\noindent Dear Katrin,

\medskip

\noindent The hard-sphere diameter assigned to a soft-core liquid such as sodium rests on a balance, and the weight used in that balance decides how good the free energy is. In the Weeks--Chandler--Andersen (WCA) expansion the weight contains the structure of the hard-sphere liquid, so the diameter depends on density as well as temperature. Below I drop that weight, derive the first correction that then appears, and evaluate it for a model of liquid sodium at 373 K.

\medskip

\noindent\textbf{Where the weight enters.} Let $u_0(r)$ be a purely repulsive, pairwise additive potential, taken at the density $\rho$ of interest, and let $\beta=1/k_BT$. Write $e_0=\exp(-\beta u_0)$. For hard spheres of diameter $d$ the corresponding function $e_d$ is 0 for $r<d$ and 1 for $r>d$. The difference
\begin{equation}
\Delta e(r)=e_0(r)-e_d(r)
\end{equation}
is the blip: positive inside $d$, negative outside.

The excess free energy follows from $-\beta A^{\rm ex}=\ln\left[V^{-N}\int\prod_{i<j}e(r_{ij})\,d{\bf r}^N\right]$. Changing $e$ in one pair factor at a time and summing over the $N(N-1)/2$ pairs gives, for large $N$, the change $-(\rho/2)\int y\,\delta e\,d{\bf r}$ in $\beta A/N$. Here $y=g/e$ is the cavity function, with $g$ the pair distribution function. Expanding about hard spheres at the same $\rho$ and $T$, with $G(r)=r^2y_d(r)$,
\begin{equation}
\frac{\beta A_0}{N}=\frac{\beta A_d}{N}-2\pi\rho\int_0^\infty G\,\Delta e\,dr
-\frac12\int\!\!\int K(r,r')\,\Delta e(r)\,\Delta e(r')\,dr\,dr'+\dots
\label{exp}
\end{equation}
I take $K$ and the higher kernels to be smooth near contact, and the blip to have a fixed shape whose width is a small fraction $\xi$ of $d$.

Define the moments $M_n=\int(r-d)^n\Delta e\,dr$. Without any balance, $M_0$ is of order $\xi$ and $M_1$ of order $\xi^2$, in units of the appropriate power of $d$. The WCA choice of $d$ is
\begin{equation}
\int_0^\infty r^2y_d(r)\,\Delta e(r)\,dr=0 .
\label{wca}
\end{equation}
It removes the linear term and forces $M_0$ down to order $\xi^2$. Every factor $\Delta e$ in the quadratic term then contributes at least $\xi^2$, so $A_0=A_d+O(\xi^4)$. The same counting gives $g_0=y_d\,e_0+O(\xi^2)$, because the change in $y$ begins with one factor $\Delta e$.

The assumption I want to examine is that the balance carries the weight $r^2y_d$.

\medskip

\noindent\textbf{Dropping the weight.} Suppose you balance the bare areas of the blip instead, $\int\Delta e\,dr=0$. This gives the Barker--Henderson diameter
\begin{equation}
d_B=\int_0^\infty\left[1-e_0(r)\right]dr ,
\end{equation}
which needs no knowledge of the liquid structure. For a fixed $u_0$ it depends on temperature alone.

There is a helpful way to read it. Let $e_0$ rise monotonically from 0 to 1. Then $p(r)=de_0/dr$ is a probability density, and integration by parts shows that $d_B$ is its mean. You can picture a spread of collision distances whose average is the diameter. Let $s^2$ be the variance of $p$ and $m_3$ its third central moment, both assumed finite. Integrating the moments of the blip by parts in the same way,
\begin{equation}
M_0=0,\qquad M_1=-\frac{s^2}{2},\qquad M_2=-\frac{m_3}{3}.
\label{mom}
\end{equation}
I now fix the relative width as $\xi=s/d_B$.

Expand $G$ about $d_B$ in the linear term of Eq.~(\ref{exp}). The term in $M_0$ vanishes, and the rest gives
\begin{equation}
\frac{\beta A_0}{N}=\frac{\beta A_{d_B}}{N}+\pi\rho s^2G'(d_B)+\frac{\pi\rho}{3}m_3G''(d_B)+O(\xi^4).
\label{corr}
\end{equation}
The quadratic term of Eq.~(\ref{exp}) still starts at $\xi^4$, since $M_0=0$ leaves $M_1^2$ as its leading part. The first correction is therefore of order $\xi^2$, two orders larger than the remainder left by the WCA choice. The estimate $g_0=y_d\,e_0$ keeps its error of order $\xi^2$. Dropping the weight lowers the order of accuracy of the free energy, but not that of the pair distribution.

The dilute limit checks the factors. There $y_d=1$ and $G=r^2$, so the Taylor series stops after the second derivative. Adding the hard-sphere term $2\pi\rho d_B^3/3$ to the two corrections gives
\begin{equation}
\frac{2\pi\rho}{3}\left(d_B^3+3d_Bs^2+m_3\right)=\frac{2\pi\rho}{3}\int_0^\infty r^3p(r)\,dr ,
\end{equation}
which is $\rho$ times the second virial coefficient of $u_0$.

\medskip

\noindent\textbf{What the dense liquid does.} We need the value and slope of $y_d$ at contact. I use the Percus--Yevick solution for hard spheres, with packing fraction $\eta=\pi\rho d_B^3/6$:
\begin{equation}
y_d=\frac{1+\eta/2}{(1-\eta)^2},\qquad
d_By_d'=-\frac{9\eta(1+\eta)}{2(1-\eta)^3},\qquad
d_B^2y_d''=\frac{3\eta(1+2\eta)^2}{(1-\eta)^4}.
\end{equation}
Since $G'=d_B(2y_d+d_By_d')$ at contact, the first correction becomes
\begin{equation}
\frac{\beta\,\Delta A}{N}=3\eta\,\xi^2\,\frac{4-11\eta-11\eta^2}{(1-\eta)^3}.
\label{main}
\end{equation}
Two tendencies compete here. The factor $r^2$ gives more weight to the outer, negative lobe of the blip and raises the free energy. The fall of $y_d$ with distance gives more weight to the inner, positive lobe and lowers it. They cancel at
\begin{equation}
\eta^*=\frac12\left(\sqrt{\frac{27}{11}}-1\right),
\end{equation}
which is 0.283. Above this packing the correction is negative.

\medskip

\noindent\textbf{The sodium model.} For the soft core I take an exponential repulsion,
\begin{equation}
u_0(r)=u_1\exp\left[-(r-r_1)/\ell\right].
\end{equation}
Its parameters are assumed: $u_1=60$ meV at $r_1=3.0$ \AA{}, and a decay length $\ell=0.25$ \AA. The number density is likewise assumed, $\rho=0.024$ \AA$^{-3}$. The numbers below therefore belong to this model.

With this potential $e_0$ is a Gumbel distribution function. Moving the lower limit of the integrals from $0$ to $-\infty$ changes the results below by less than one part in a million, and gives
\begin{equation}
d_B=r_1+\ell\left[\ln(\beta u_1)+\gamma\right],\qquad
s^2=\frac{\pi^2\ell^2}{6},\qquad m_3=2\zeta(3)\,\ell^3 ,
\end{equation}
where $\gamma$ is Euler's constant and $\zeta$ the Riemann zeta function. Heating moves the blip inward but leaves its absolute width unchanged.

At 373 K the thermal energy $k_BT$ is 32.1 meV. The model then has $d_B=3.30$ \AA, $s=0.321$ \AA, $\xi=0.0972$ and $\eta=0.452$. This packing lies above $\eta^*$, so the fall of $y_d$ wins. Equation~(\ref{main}) gives
\begin{equation}
\frac{\beta\,\Delta A}{N}=-0.249,
\end{equation}
or $-8.02$ meV per atom. For scale, the Carnahan--Starling excess free energy of the hard spheres, $\eta(4-3\eta)/(1-\eta)^2$ in units of $k_BT$ per atom, is 3.97. The correction amounts to 6.3 per cent of it. The next term of Eq.~(\ref{corr}), of order $\xi^3$, is $-0.00862$ in the same units, less than a twentieth of the first.

The sensitivity to density is striking. Keep $u_0$ and the temperature fixed, and lower the density to two thirds of its value: the correction shrinks to $-0.00776$. At one third of the density it is $0.0146$, with the opposite sign. A bare-area diameter that does little harm in the thinner fluid thus costs about a quarter of $k_BT$ per atom in the dense one.

How does the first correction change as the fluid is compressed at fixed temperature? The figure shows Eq.~(\ref{main}) against density, with the model potential unchanged and the temperature held at 373 K. The correction rises to a low maximum, returns to zero at $\rho=0.0151$ \AA$^{-3}$, where $\eta=\eta^*$, and then falls ever more steeply towards the density of the sodium model at the right-hand edge.

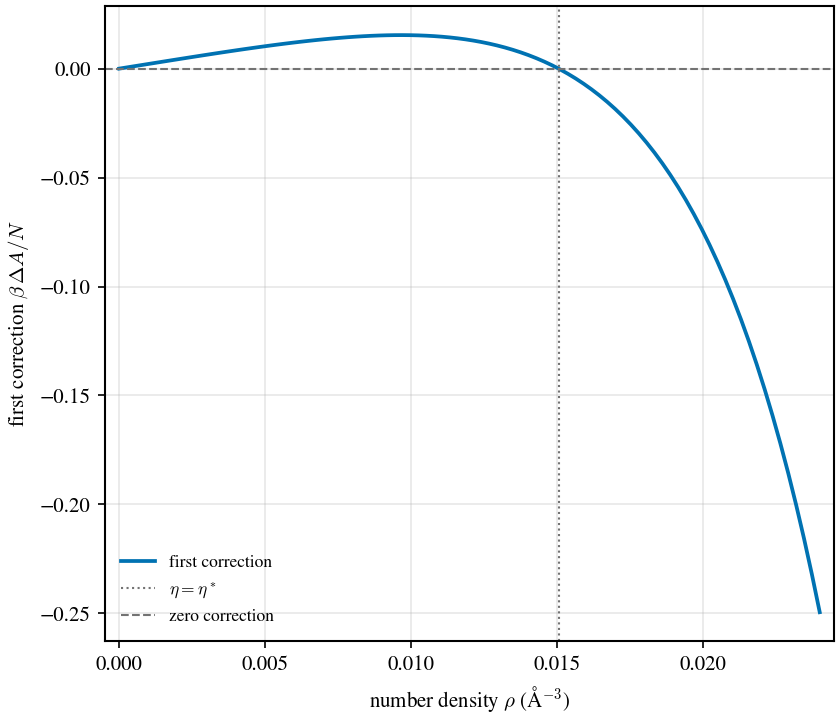

\medskip

\noindent\textbf{Reading it as a diameter.} You may prefer to see the same correction as a length. Move the hard-sphere edge from $d_B$ to $d_B+\delta$. To first order in $\delta$ this adds $G(d_B)\,\delta$ to the weighted blip integral, whose value at $d_B$ is $-s^2G'(d_B)/2$ to leading order. Condition~(\ref{wca}) then requires
\begin{equation}
\frac{\delta}{d_B}=\frac{s^2}{2d_B}\,\frac{G'(d_B)}{G(d_B)}
=\frac{\xi^2}{2}\,\frac{4-11\eta-11\eta^2}{(1-\eta)(2+\eta)} .
\label{shift}
\end{equation}
For the sodium model $\delta=-0.0372$ \AA: the weighted balance asks for a slightly smaller sphere. The hard-sphere free energy per atom changes by $2\pi\rho\,G(d_B)\,\delta$ in units of $k_BT$, and inserting Eq.~(\ref{shift}) returns Eq.~(\ref{main}). The two descriptions agree to order $\xi^2$, so apply the correction either to the free energy or to the diameter, but not to both.

If you tabulate one diameter per temperature and use it at several densities, Eq.~(\ref{shift}) supplies the missing density dependence. It requires $\eta$, $d_B$ and the variance of the blip. At fixed packing and fixed $d_B$ the correction grows as the square of the decay length: a core half as soft, with $\ell$ halved, would need a quarter of it.

\medskip

\noindent With best wishes,

\noindent Martin